# What the missing $A_2$ bands do to operator ordering in a wurtzite valence band

The ordering rule $N_1^-=M_1-f$, with $f=\hbar^2/2m_0$, rests on discarding remote bands of $A_2$ symmetry ($\Gamma_2$ in Koster's labels). I want to know what the discarded bands would change in an InGaN/GaN well. The answer depends on the growth direction: for growth along $c$ the change is zero, and for growth perpendicular to $c$ it is an interface term that alters the in-plane hole mass.

## Conventions and premises

The $c$ axis is $z$. The valence states $X,Y$ belong to $E_1$ of $C_{6v}$, and $Z$ belongs to $A_1$; all Bloch functions are real. I leave out spin-orbit coupling, strain, electric fields and the terms linear in $k$ inside the set $X,Y,Z$. Energies in $H$ are electron energies, and $\mathbf k=-i\nabla$ acts on everything to its right.

Momentum matrix elements are the same in both layers, while remote levels $E_r$ depend on position. Eliminating the remote states at a fixed reference energy $E_0$, with their mutual coupling and kinetic energy dropped, gives

$$H_{ab}=\delta_{ab}\,\mathbf k f\mathbf k+\frac{\hbar^2}{m_0^2}\sum_{r,i,j}k_i\,\frac{\langle a|p_i|r\rangle\langle r|p_j|b\rangle}{E_0-E_r(\mathbf r)}\,k_j ,$$

plus the band edges. The position-dependent denominator stands between the two wavevectors, and this fixes the ordering. In the $X,Y$ block I write

$$H_{XX}=k_xL_1k_x+k_yM_1k_y+k_zM_2k_z,\qquad H_{XY}=k_xN_1^+k_y+k_yN_1^-k_x ,$$

with $H_{YY}$ obtained by exchanging $x$ and $y$, and $H_{YX}=H_{XY}^\dagger$.

## Where the assumption enters

The in-plane momentum belongs to $E_1$, and $E_1\otimes E_1=A_1+A_2+E_2$. Three kinds of remote band therefore reach $X$ and $Y$ through $p_x,p_y$. Their coupling patterns are:

- $A_1$: the state couples to $Xk_x+Yk_y$, with share $s$.
- $A_2$: the state couples to $Xk_y-Yk_x$, with share $g$.
- $E_2$: the two partners couple to $Xk_x-Yk_y$ and $Xk_y+Yk_x$, with share $d$.

Each share is a sum of squared matrix elements over $E_0-E_r$, so it is negative for levels above $E_0$. Reading off the products gives

$$L_1=f+s+d,\quad M_1=f+g+d,\quad N_1^+=s-d,\quad N_1^-=d-g .$$

There are three shares and two bulk parameters. The bulk sum $N_1=N_1^++N_1^-=L_1-M_1$ holds for any $g$, but the split does not follow from $L_1$ and $M_1$. Setting $g=0$ removes the extra unknown:

$$N_1^-=M_1-f,\qquad N_1^+=L_1-2M_1+f .$$

This is the place where the assumption is used. Symmetry supplies the sum; the absence of $A_2$ bands supplies the split.

The other mixed term, $H_{XZ}=k_xN_2^+k_z+k_zN_2^-k_x$, does not contain $g$. Since $p_z$ belongs to $A_1$, its intermediate states are $A_1$ for $N_2^+$ and $E_1$ for $N_2^-$.

## The first correction

Keeping $g$, I eliminate $s$ and $d$ in favour of $L_1$ and $M_1$:

$$\boxed{N_1^-=M_1-f-2g,\qquad N_1^+=L_1-2M_1+f+2g.}$$

The factor 2 has a plain origin. An $A_2$ band adds $g$ to $M_1$ but subtracts $g$ from $N_1^-$, so attributing its part of $M_1$ to $E_2$ bands makes an error of $2g$.

If all remote $A_2$ and $E_2$ levels lie above $E_0$, then $g\le0$ and $d\le0$, and hence

$$M_1-f\le g\le 0 .$$

At the lower end, where $A_2$ bands supply all of $M_1-f$, the sign of $N_1^-$ is reversed relative to the usual rule.

## Growth along $c$: no change

In a $c$-plane well the parameters depend on $z$, and $k_x,k_y$ are numbers. Then

$$k_xN_1^+k_y+k_yN_1^-k_x=(L_1-M_1)k_xk_y .$$

The share $g$ has dropped out. Given the same $L_1(z)$ and $M_1(z)$, the correction to this Hamiltonian is exactly zero.

## Growth perpendicular to $c$: an interface term

Now let the growth direction be $x$. I set $k_z=0$, which decouples $Z$ under the premises above. To isolate the correction I take $L_1$ and $M_1$ equal in well and barrier, while $g$ differs; the shares $s$ and $d$ take up the difference. The usual rule then has no interface term of its own. Acting on an envelope $\varphi$,

$$H_{XY}\varphi=-ik_y\left[N_1\varphi'+2g'(x)\varphi\right].$$

For a well in $|x|<a$, with $J=g_{\rm well}-g_{\rm barrier}$,

$$g'(x)=J\left[\delta(x+a)-\delta(x-a)\right].$$

The interface terms have opposite signs at the two walls. They connect even $Y$ envelopes to odd $X$ envelopes, so the subband energy changes at order $k_y^2$.

## The change in the subband mass

I switch to hole energies, $K=-H$, and put $L_1=-\lambda$, $M_1=-\mu$ with $\lambda>\mu>0$. The hole potential $U$ is zero in the well and $V_0$ in the barrier. At $k_y=0$,

$$K_X=-\lambda\partial_x^2+U,\qquad K_Y=-\mu\partial_x^2+U .$$

Because $\lambda>\mu$, the lowest hole subband of this block is the even $Y$ state. I call its energy $E_1$ and define

$$q=\sqrt{E_1/\mu},\quad \kappa=\sqrt{(V_0-E_1)/\mu},\quad \theta=qa,\quad r=\sqrt{\mu/\lambda},\quad \delta=(1-r)\theta .$$

The envelope is $\varphi=A\cos qx$ inside and decays as $e^{-\kappa(|x|-a)}$ outside. Matching and normalisation give

$$\kappa=q\tan\theta,\qquad A^2=\frac1{a+1/\kappa},\qquad \varphi_a^2=A^2\cos^2\theta ,$$

where $\varphi_a=\varphi(a)$. To second order in $k_y$ the energy is $E_1+\Lambda k_y^2$, with

$$\Lambda=\lambda-\langle\sigma|\chi\rangle,\qquad (K_X-E_1)\chi=\sigma,\qquad \sigma=-(\lambda-\mu)\varphi'+2g'\varphi .$$

The inverse exists in the odd sector, because the odd levels of $K_X$ lie above those of $K_Y$, and these lie above $E_1$.

**Without the correction.** For $J=0$ the solution inside the well is

$$\chi_0=\frac Aq\left[\sin qx-\frac{\sin(rqx)}{\cos\delta}\right],\qquad \chi_0(a)=\frac{\varphi_a}{q}\tan\delta .$$

For $x>a$ it is

$$\chi_0=\varphi_a\left[-\frac{e^{-\kappa(x-a)}}{\kappa}+\left(\frac{\tan\delta}{q}+\frac1\kappa\right)e^{-r\kappa(x-a)}\right].$$

Both $\chi_0$ and $\chi_0'$ are continuous at $a$. The overlap integral is

$$\int_0^\infty\varphi'\chi_0\,dx=A^2\left[-\frac a2-\frac{1-r}{2\kappa(1+r)}+\frac{r\tan\delta}{q(1-r^2)}\right],$$

and $\Lambda_0=\lambda+2(\lambda-\mu)\int_0^\infty\varphi'\chi_0\,dx$ becomes

$$\Lambda_0=\mu+2\sqrt{\lambda\mu}\,A^2\left[\frac{1-r}{\kappa}+\frac{\tan\delta}{q}\right].$$

**With the correction.** Write $\chi=\chi_0+J\chi_1$. The delta source at $x=a$ requires a derivative jump of $2\varphi_a/\lambda$ in $\chi_1$. Matching $\sin(rqx)$ to $e^{-r\kappa(x-a)}$ yields

$$\chi_1(a)=-\frac{2\varphi_a}{\sqrt{\lambda\mu}\,q}\,\frac{\sin(r\theta)\cos\theta}{\cos\delta}.$$

The interface source has overlap $-4\varphi_a\chi(a)$ with any odd $\chi$. It enters the linear term twice, once as source and once in the overlap, so

$$\delta\Lambda=8J\varphi_a\chi_0(a)+4J^2\varphi_a\chi_1(a).$$

Inserting the two boundary values gives

$$\boxed{\delta\Lambda=\frac{8J\varphi_a^2}{q}\left[\tan\delta-\frac{J}{\sqrt{\lambda\mu}}\frac{\sin(r\theta)\cos\theta}{\cos\delta}\right].}$$

The first term is the first correction. Since $0<\delta<\pi/2$, it has the sign of $J$. It is proportional to the envelope density at the wall, as an interface term should be.

## Numbers for the well

I take a model InGaN/GaN well of width $2a=$ 3 nm. The assumed band parameters are $\lambda=$ 7 $f$ and $\mu=$ 0.5 $f$, and the assumed valence offset is $V_0=$ 0.15 eV.

For $g$ I use one $A_2$ level with an assumed momentum energy

$$E_P=\frac{2|\langle X|p_y|A_2\rangle|^2}{m_0}=\text{5 eV}.$$

This gives $g=-fE_P/(E_{A_2}-E_0)$. I put $E_0$ at the valence edge of the well. The $A_2$ level is assumed to lie 6 eV above the conduction edge of each layer. The GaN gap is 3.44 eV at 300 K (compiled value, Wing 2021), and the gap of the well layer is assumed to be 2.9 eV.

The barrier valence edge lies $V_0$ below $E_0$, so the two denominators are 8.90 eV in the well and 9.29 eV in the barrier. Hence

- $g_{\rm well}=$ −0.562 $f$,
- $g_{\rm barrier}=$ −0.538 $f$,
- $J=$ −0.0236 $f$.

The ordering parameter itself changes a good deal. In the well the usual rule gives $N_1^-=$ −1.50 $f$; with the $A_2$ level it is −0.376 $f$. What acts on the subband, however, is the difference of $g$ between the layers.

The confinement energy is $E_1=$ 13.6 meV, with $\theta=$ 1.27. I then find:

| Case | $J/f$ | $\delta\Lambda/f$ | $\Lambda/f$ | hole mass along $y$, in $m_0$ |
|---|---:|---:|---:|---:|
| usual rule | 0 | 0 | 4.20 | 0.2380 |
| one $A_2$ level, as above | −0.0236 | −0.0144 | 4.19 | 0.2388 |
| lower limit of $J$ | −1.50 | −1.01 | 3.20 | 0.3129 |
| upper limit of $J$ | 1.50 | 0.823 | 5.03 | 0.1990 |

For the model $A_2$ level the curvature changes by −0.343 percent. At $k_y=$ 0.1 nm$^{-1}$ the quadratic term shifts the hole energy by −0.00549 meV. The part of $\delta\Lambda$ quadratic in $J$ is 0.157 percent of the linear part, so the first correction carries the result here.

The last two rows use the interval for $g$ derived earlier. With each layer free to take any value between $M_1-f$ and zero, $J$ lies between $-(f-M_1)$ and $f-M_1$. For these parameters $\delta\Lambda$ increases with $J$ throughout that interval, so its ends bound the correction: −23.9 percent to 19.6 percent of $\Lambda_0$. These are limits set by the sign of the shares, for the stated $\lambda$, $\mu$, $V_0$ and width.

$J$ runs over this whole interval in the figure, which shows the curvature $\Lambda$ from the closed formula and with only the term linear in $J$, at fixed width 3 nm, $\lambda=$ 7 $f$, $\mu=$ 0.5 $f$ and $V_0=$ 0.15 eV. The full curve bends below the straight line towards both ends, so the quadratic term deepens the drop at negative $J$ and reduces the rise at positive $J$. The model $A_2$ level lies close to $J=0$, where the two curves nearly coincide.

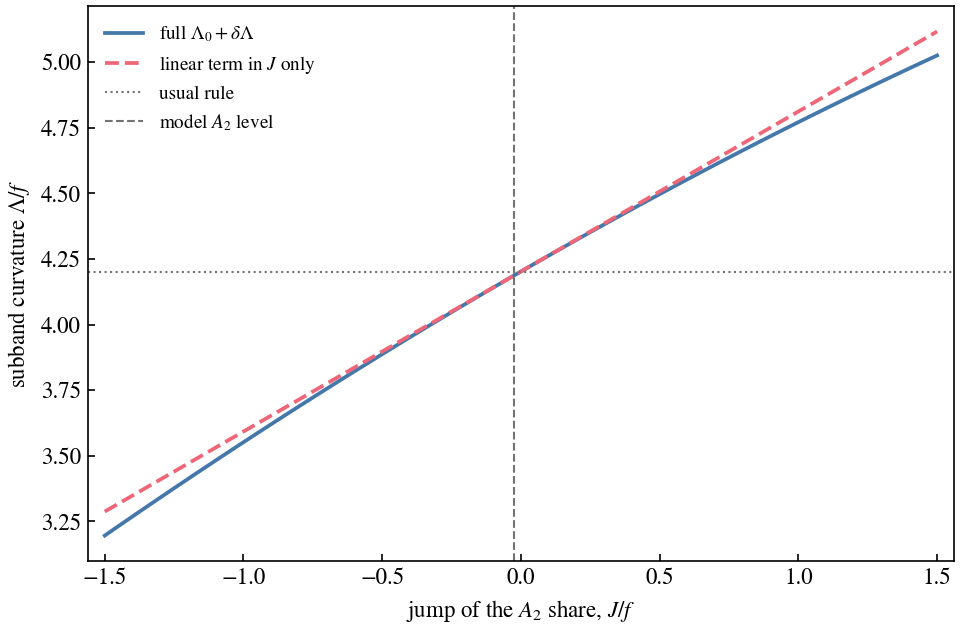

## A check by direct matching

I don't want to trust a second-order formula with delta functions unless a separate route agrees. Since $N_1=L_1-M_1$, the bulk modes at finite $k_y$ are longitudinal, with hole energy $\lambda(k_x^2+k_y^2)+U$, and transverse, with $\mu(k_x^2+k_y^2)+U$. With $\psi_X=i\tilde X$ and $\psi_Y=Y$, both real, integrating $H$ across the wall at $x=a$ leaves $\tilde X$ and $Y$ continuous and gives the derivative jumps

$$[\tilde X']=-\frac{2Jk_y}{\lambda}Y,\qquad [Y']=-\frac{2Jk_y}{\mu}\tilde X ,$$

where the bracket means barrier side minus well side.

Two modes inside and two decaying modes outside then give a secular equation for the energy. At $k_ya=$ 0.005 its root gives $(E-E_1)/k_y^2=$ 4.2025 $f$ for $J=0$ and 4.1881 $f$ for the model $A_2$ level. The closed formulas give 4.2025 $f$ and 4.1881 $f$.

## What I keep from this

The bulk parameters $L_1$ and $M_1$ cannot reveal $g$, because their difference fixes the sum of $N_1^+$ and $N_1^-$ and nothing more. For a $c$-plane well this ignorance costs nothing in the Hamiltonian used here. For a well grown perpendicular to $c$, the quantity to find is the jump of the $A_2$ share across the wall. A share that is equal in both layers shifts $N_1^-$ by $-2g$ and $N_1^+$ by $+2g$, yet leaves the subband unchanged.